# Acceptance of single-atom steps with a hard core: a wrong attempt and its repair

**The attempt in Section 2 is wrong.** In it I apply the identity $\langle e^{-\beta\Delta U}\rangle=1$ to a hard sphere, for which overlaps make the average less than 1. The false equations are tagged W1, W2 and W3. Equations with plain numbers are valid, and I reuse them in the repair.

## 1. Conventions and model

I draw a classical configuration $x$ from the equilibrium density $e^{-\beta U(x)}/Z$, with $\beta=1/k_BT$. I propose $x'$ with a density $t(x'|x)$ that is normalised over all $x'$ and symmetric, $t(x'|x)=t(x|x')$. With

$$w=\beta\,\Delta U=\beta\,[U(x')-U(x)],$$

the mean Metropolis acceptance is

$$A=\langle\min(1,e^{-w})\rangle .$$

Averages run over all trials, accepted or not. A trial that ends in an overlap has $w=+\infty$ and $e^{-w}=0$. I write $\langle g;\,C\rangle$ for the average of $g$ times the indicator of the condition $C$. The trials fall into four classes, whose probabilities add to 1: downhill, $P_-=\mathrm{Prob}(w<0)$; level, $P_0=\mathrm{Prob}(w=0)$; finite uphill, $P_+=\mathrm{Prob}(0<w<\infty)$; and overlapping, $p=\mathrm{Prob}(w=\infty)$. I also need the weighted downhill average $E_-=\langle e^{-w};\,w<0\rangle$.

**The well.** I model fcc gold by unstressed nearest-neighbour springs of stiffness $k$, treated to harmonic order. The cubic lattice parameter is an assumed $a$ = 0.4 nm, and the neighbour distance is $d=a/\sqrt2$. I fix $k$ from $C_{44}$ = 42 GPa, a compiled room-temperature value listed by Blaschke.

A shear $\gamma$ in a cube-face plane changes the length of an atom's four bonds in that plane by $\pm d\gamma/2$ and leaves the other eight unchanged to first order. Each bond is shared by two atoms and the volume per atom is $a^3/4$, so

$$\tfrac12C_{44}\gamma^2=\frac{4}{a^3}\cdot\frac42\cdot\frac k2\left(\frac{d\gamma}{2}\right)^2,\qquad k=aC_{44}.$$

The twelve bond directions satisfy $\sum\mathbf n\mathbf n^{\mathsf T}=4\,\mathbb 1$. Moving one atom by $\mathbf r$ with its neighbours held fixed therefore costs $\frac k2\sum(\mathbf n\cdot\mathbf r)^2=2kr^2$. This is the Einstein well

$$U=\tfrac12Kr^2,\qquad K=m\omega_E^2=4aC_{44}.$$

With $m$ = 197 amu I get $K$ = 67.2 N/m and an Einstein frequency $\omega_E/2\pi$ = 2.28 THz. At $T$ = 300 K the thermal length $u=\sqrt{k_BT/m\omega_E^2}$ is 7.85 pm.

**The core.** I make the atom a hard sphere of assumed diameter $\sigma$ = 0.26 nm. For the overlap test I spread the centres of its equally large neighbours over a spherical shell of radius $d$. The atom's centre is then confined to a cell of radius $b=d-\sigma$ = 22.8 pm, with $U=\frac12Kr^2$ for $r<b$ and $U=\infty$ otherwise. The numerical acceptances below rest on the assumed $a$ and, where the core is kept, on the assumed $\sigma$ and cell shape, so they belong to this model of gold and not to the metal.

**The move.** A step has fixed length $\ell$ and a uniformly random direction. It is symmetric, with variance $s^2=\ell^2/3$ per component. My working step is $\ell$ = 15 pm. I measure lengths in units of $u$ and set $\lambda=\ell/u$ and $c=b/u$, which here are $\lambda$ = 1.91 and $c$ = 2.91.

## 2. The attempt (wrong)

My plan is to avoid the geometry of overlaps. A downhill step ends nearer the centre than it began, so it cannot overlap. If I can eliminate the uphill trials from $A$, the remaining integrals need no overlap test.

**Step 1: split the averages.** Sorting the trials by the sign of $w$ gives

$$A=P_-+P_0+\langle e^{-w};\,w>0\rangle,$$

$$\langle e^{-w}\rangle=E_-+P_0+\langle e^{-w};\,w>0\rangle .$$

Subtracting removes the uphill term:

$$A=\langle e^{-w}\rangle+P_--E_- . \tag{1}$$

**Step 2: evaluate the full average (this is the wrong step).** I cancel the Boltzmann factor of the starting point, and then use the symmetry and normalisation of $t$:

$$\begin{aligned}\langle e^{-w}\rangle&=\frac1Z\int dx\int dx'\,e^{-\beta U(x)}\,t(x'|x)\,e^{-\beta[U(x')-U(x)]}\\&=\frac1Z\int dx'\,e^{-\beta U(x')}\int dx\;t(x|x')=1 .\end{aligned}\tag{W1}$$

Inserted in (1), this gives a formula made of downhill quantities alone. I call its value $A_W$:

$$A\overset{\text{wrong}}{=}A_W\equiv1+P_--E_- . \tag{W2}$$

**Step 3: do the downhill integrals.** The cell is isotropic, so I put the $z$ axis along the step. Then

$$w=\tfrac12\left[(z+\lambda)^2-z^2\right]=\lambda z+\tfrac12\lambda^2 . \tag{2}$$

The partition function in reduced units is $(2\pi)^{3/2}N$, where

$$N=\operatorname{erf}\frac{c}{\sqrt2}-\sqrt{\frac2\pi}\,c\,e^{-c^2/2}.$$

Integrating $e^{-(\rho^2+z^2)/2}$ over the transverse disc $\rho^2<c^2-z^2$ gives the density of the starting coordinate,

$$f(z)=\frac{e^{-z^2/2}-e^{-c^2/2}}{N\sqrt{2\pi}},\qquad |z|<c .$$

By (2), a step is downhill for $-c<z<-\lambda/2$. For $\lambda\le2c$ the integral of $f$ over this interval is

$$P_-=\frac1{2N}\left[\operatorname{erf}\frac c{\sqrt2}-\operatorname{erf}\frac{\lambda}{2\sqrt2}-\sqrt{\frac2\pi}\left(c-\frac\lambda2\right)e^{-c^2/2}\right]. \tag{3}$$

For $E_-$ I integrate $fe^{-w}$ over the same interval, using $e^{-z^2/2}e^{-w}=e^{-(z+\lambda)^2/2}$:

$$E_-=\frac1{2N}\left[\operatorname{erf}\frac{c-\lambda}{\sqrt2}+\operatorname{erf}\frac{\lambda}{2\sqrt2}-\sqrt{\frac2\pi}\,\frac{e^{-(c-\lambda)^2/2}-e^{-c^2/2}}{\lambda}\right]. \tag{4}$$

**Step 4: insert the numbers.** At the working step $P_-$ = 0.163 and $E_-$ = 0.569, so (W2) delivers

> **Wrong answer (W3):** the mean acceptance is 0.594.

## 3. The symptom

The value (W3) lies between 0 and 1, so that bound does not expose it. I test (W2) instead in two cases where I can find the acceptance directly.

**Long steps.** A step with $\ell\ge2b$ = 45.7 pm leaves the cell from any starting point. Every trial overlaps, and $A=0$. There are no downhill trials either, so $P_-=E_-=0$ and (W2) gives $A_W=1$. My formula says that every move is accepted when every move is rejected.

The trouble shows before that extreme. As I lengthen the step, $A_W$ falls to a minimum of 0.589 at $\ell$ = 13.6 pm and then climbs again. It reaches 0.932 at 30 pm and 0.999 at 40 pm.

**No spring.** Setting $K=0$ leaves a pure hard sphere, for which $w$ is either 0 or $\infty$. Again $P_-=E_-=0$, and (W2) gives 1 for every step length. But the starting point is now uniform in the cell, and a given step succeeds when that point lies in the lens shared by two spheres of radius $b$ whose centres are $\ell$ apart. For $\ell\le2b$,

$$A_{K=0}=\frac{2\pi\int_{\ell/2}^{b}(b^2-h^2)\,dh}{4\pi b^3/3}=1-\frac{3\ell}{4b}+\frac{\ell^3}{16b^3}, \tag{5}$$

which is 0.525 at the working step.

This second case locates the fault. When $e^{-w}$ takes just the values 1 and 0, it equals $\min(1,e^{-w})$, and so $\langle e^{-w}\rangle=A$. Equation (5) is then itself the average that (W1) sets to 1, and it is smaller than 1 for every nonzero step.

## 4. The faulty line

Equation (1) is a rearrangement of sums, and (3) and (4) involve no overlapping trial. The fault is in (W1), at its last equality.

Let $\Omega$ be the region where $U$ is finite. Starting points are drawn from $\Omega$, so the integral over $x$ runs over $\Omega$. Outside it, the product $e^{-\beta U(x)}e^{+\beta U(x)}$ that I replaced by 1 has the form $0\cdot\infty$. Once the Boltzmann factor had been cancelled, nothing in the integrand recorded the restriction, and I integrated $t$ over all space. With the limits kept, the line reads

$$\langle e^{-w}\rangle=\int_\Omega dx'\,\frac{e^{-\beta U(x')}}{Z}\int_\Omega dx\;t(x|x').$$

The inner integral is the probability that a trial launched from $x'$ lands in $\Omega$. The outer integral averages that probability over equilibrium. Hence

$$\boxed{\langle e^{-w}\rangle=1-p} \tag{6}$$

The average equals 1 when no trial can overlap, and falls short of 1 by the overlap probability otherwise.

I cannot rescue (W1) by treating the core as the limit of a finite barrier. Let the energy outside the cell be $\frac12Kr^2+V$ with finite $V$, and let $Z_V$ be the partition function. The cancellation is now legitimate, and the average is 1. I apply it separately to three groups of trials:

| Start | End | Contribution to $\langle e^{-w}\rangle$ |
|---|---|---|
| inside | inside | $(Z/Z_V)(1-p)$ |
| outside | inside | $(Z/Z_V)\,p$ |
| anywhere | outside | $1-Z/Z_V$ |

As $V\to\infty$, $Z/Z_V\to1$ and the third contribution vanishes. The trials in the second group have a probability that falls as $e^{-\beta V}$ and a weight $e^{-w}$ that grows as $e^{\beta V}$, so their contribution tends to $p$. With a hard core these trials do not occur at all. The limit of the average is 1, while the average in the limiting model is $1-p$.

## 5. The mended derivation

**The reversal relation.** I keep both end points in $\Omega$. For a non-negative function $g$,

$$\langle g(w);\,w<\infty\rangle=\frac1Z\int_\Omega dx\int_\Omega dx'\,e^{-\beta U(x)}\,t(x'|x)\,g(w).$$

Exchanging the names $x$ and $x'$ leaves the domain and $t$ unchanged, turns $w$ into $-w$, and turns $e^{-\beta U(x)}$ into $e^{-\beta U(x)}e^{-w}$. Therefore

$$\langle g(w);\,w<\infty\rangle=\langle g(-w)\,e^{-w};\,w<\infty\rangle . \tag{7}$$

Where the finite values of $w$ have a density $P(w)$, this says

$$P(w)=e^{w}P(-w). \tag{8}$$

The relation survives the hard core. What changes is the normalisation: the finite values carry total probability $1-p$.

Three choices of $g$ give what I need. The choice $g=1$ reproduces (6). The indicator of $w<0$ gives $P_-=\langle e^{-w};\,w>0\rangle$, so accepted uphill trials are as frequent as downhill trials. The indicator of $w>0$ gives $P_+=E_-$. Putting the second result into the first line of Step 1,

$$\boxed{A=2P_-+P_0} \tag{9}$$

This holds for symmetric moves from equilibrium, with or without a hard core. If the finite values of $w$ are continuously distributed, $P_0=0$ and $A=2\,\mathrm{Prob}(\Delta U<0)$. For the pure hard sphere, $P_-=0$ and the whole acceptance is $P_0$, which is (5).

**The model with its core.** By (2), $w$ is continuous when $K>0$. Doubling (3) gives, for $\lambda\le2c$,

$$A=\frac1N\left[\operatorname{erf}\frac c{\sqrt2}-\operatorname{erf}\frac{\lambda}{2\sqrt2}-\sqrt{\frac2\pi}\left(c-\frac\lambda2\right)e^{-c^2/2}\right]. \tag{10}$$

This equals 1 at $\lambda=0$ and vanishes at $\lambda=2c$. It tends to (5) when $K\to0$ at fixed $\ell/b$. Both symptoms are gone, and the plan of using downhill trials alone has worked after all.

**Finite energies and Gaussian $w$.** If $U$ is finite everywhere, $p=0$ and the identity $\langle e^{-w}\rangle=1$ is valid. Suppose also that $w$ is Gaussian, with mean $\mu=\beta\langle\Delta U\rangle$ and variance $v$. Then $\langle e^{-w}\rangle=e^{-\mu+v/2}$ forces $v=2\mu$, and (9) becomes

$$A_0=2\int_{-\infty}^0\frac{e^{-(w-\mu)^2/4\mu}}{\sqrt{4\pi\mu}}\,dw=\operatorname{erfc}\!\left(\frac{\sqrt{\beta\langle\Delta U\rangle}}{2}\right). \tag{11}$$

To find the mean, I take a $U$ with bounded fourth derivatives and a bounded step, independent of position, that is as likely as its reverse and has uncorrelated components of variance $s^2$. The odd terms of the Taylor series average to zero, leaving

$$\langle\Delta U\rangle=\tfrac12s^2\langle\nabla^2U\rangle+O(s^4). \tag{12}$$

In the Einstein well without a core the series stops at second order, and each of the three Cartesian second derivatives in $\nabla^2U$ equals $K$. Thus $\langle\Delta U\rangle=\frac12m\omega_E^2\ell^2$ and $\mu=\lambda^2/2$. There $z$ is a standard normal variable, so at fixed step length (2) makes $w$ Gaussian. Equation (11) gives $A_0=\operatorname{erfc}(\lambda/2\sqrt2)$, which is also the limit of (10) as $c\to\infty$. If the step length is itself random, $w$ is a mixture of Gaussians and I have to average $A_0$ over $\ell$.

With the core present, $p>0$ makes $\langle\Delta U\rangle$ infinite, and the premises of (11) and (12) are not met.

**The distribution with the core.** Both ends of a step lie in the cell when $\rho^2<c^2-z_m^2$. Here $z_m=|w|/\lambda+\lambda/2$ is the larger of $|z|$ and $|z+\lambda|$. Integrating over that disc, and keeping $\mu$ as shorthand for $\lambda^2/2$, I find

$$P(w)=\frac{e^{-(w-\mu)^2/4\mu}}{N\sqrt{4\pi\mu}}\left[1-e^{-(c^2-z_m^2)/2}\right],\qquad |w|<\lambda\left(c-\frac\lambda2\right). \tag{13}$$

This is the Gaussian of the coreless well multiplied by a factor even in $w$, so it obeys (8). Numerical integration of $e^{-w}P(w)$ at the working step gives 0.732, where (W1) claimed 1. Integration of $\min(1,e^{-w})P(w)$ gives 0.325, in agreement with (10).

## 6. The size of the error

Inserting (6) in (1) gives $A=1-p+P_--E_-$. Comparison with (W2) then yields

$$\boxed{A_W-A=p} \tag{14}$$

The wrong formula counts every overlapping trial as accepted. Since $P_+=E_-$ and $P_0=0$, I can compute the error from (3) and (4) as $p=1-P_--E_-$.

I check this by counting overlaps directly, without the reversal relation. The reduced starting radius $\xi$ has the density $\phi(\xi)=\sqrt{2/\pi}\,\xi^2e^{-\xi^2/2}/N$. A step at angle $\theta$ to the outward radius ends at the squared radius $\xi^2+\lambda^2+2\xi\lambda\cos\theta$, with $\cos\theta$ uniform between $-1$ and 1. For $\lambda\le c$, the fraction of directions that end beyond $c$ gives

$$p=\int_{c-\lambda}^{c}\phi(\xi)\,\frac{(\xi+\lambda)^2-c^2}{4\xi\lambda}\,d\xi . \tag{15}$$

At the working step (15) gives 0.268, and $1-P_--E_-$ gives 0.268.

The table compares the wrong acceptance, the mended acceptance (10), the error (14) and the coreless value (11) for the gold model at 300 K.

| $\ell$ (pm) | $A_W$ (wrong) | $A$ | Error $p$ | $A_0$ (no core) |
|---|---|---|---|---|
| 2 | 0.905 | 0.896 | 0.008 | 0.899 |
| 5 | 0.775 | 0.744 | 0.030 | 0.750 |
| 10 | 0.624 | 0.513 | 0.110 | 0.524 |
| 15 | 0.594 | 0.325 | 0.268 | 0.339 |
| 20 | 0.683 | 0.187 | 0.495 | 0.203 |
| 30 | 0.932 | 0.042 | 0.890 | 0.056 |
| 40 | 0.999 | 0.003 | 0.995 | 0.011 |

**Short steps.** For $\lambda\to0$ I put $\xi=c-\epsilon$ in (15). The fraction of directions becomes $(\lambda-\epsilon)/2\lambda$, whose integral over $0<\epsilon<\lambda$ is $\lambda/4$. Expanding (10) to the same order,

$$p\simeq\frac{\lambda}{4}\,\phi(c),\qquad 1-A\simeq\frac{\lambda\,(1-e^{-c^2/2})}{N\sqrt{2\pi}} .$$

Both are linear in the step, so the share of rejections that (W2) misses tends to a nonzero constant:

$$\lim_{\lambda\to0}\frac{p}{1-A}=\frac{c^2/2}{e^{c^2/2}-1}.$$

In the model this share is 6.23 %. Shortening the step reduces the absolute error but does not remove the relative error in the rejection rate.

**Dependence on the core.** At the working step, an assumed diameter of 0.27 nm raises the error to $p$ = 0.778, and an assumed diameter of 0.25 nm lowers it to 0.0269.

**Choice of step.** With the original diameter, (10) gives an acceptance of one half at $\ell$ = 10.3 pm. The wrong formula offers no such step, because its minimum, 0.589, lies above one half.

The plot below follows $A$, $A_W$, $p$ and $A_0$ over step lengths up to $2b$ = 45.7 pm, for the gold model with $\sigma$ = 0.26 nm at $T$ = 300 K. The mended acceptance falls steadily to zero and stays just below the coreless value $A_0$. The wrong one starts out with it but turns back towards 1, because the gap between the two is the overlap probability $p$, which grows until every trial overlaps.

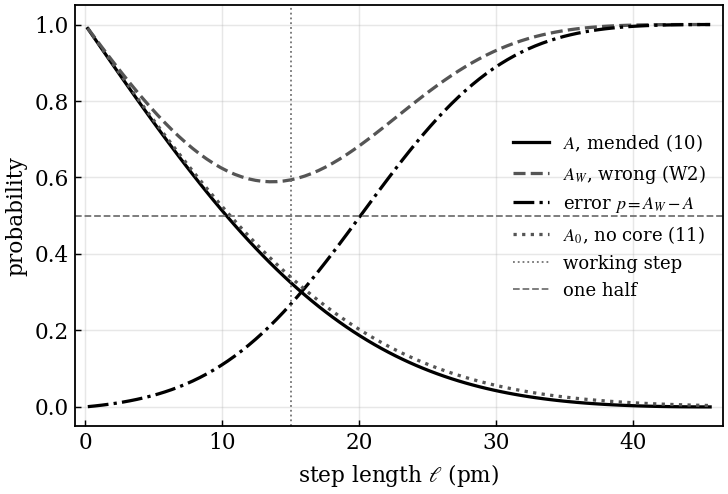

**The corrected result.** At $\ell$ = 15 pm the acceptance of the gold model is $A$ = 0.325. My wrong answer, 0.594, is too high by the overlap probability 0.268, which makes it 1.83 times the correct value. Leaving out the core altogether and using (11) gives 0.339, which is too high by 0.0141, less than a tenth of the error I made by keeping the core and setting $\langle e^{-\beta\Delta U}\rangle$ to 1.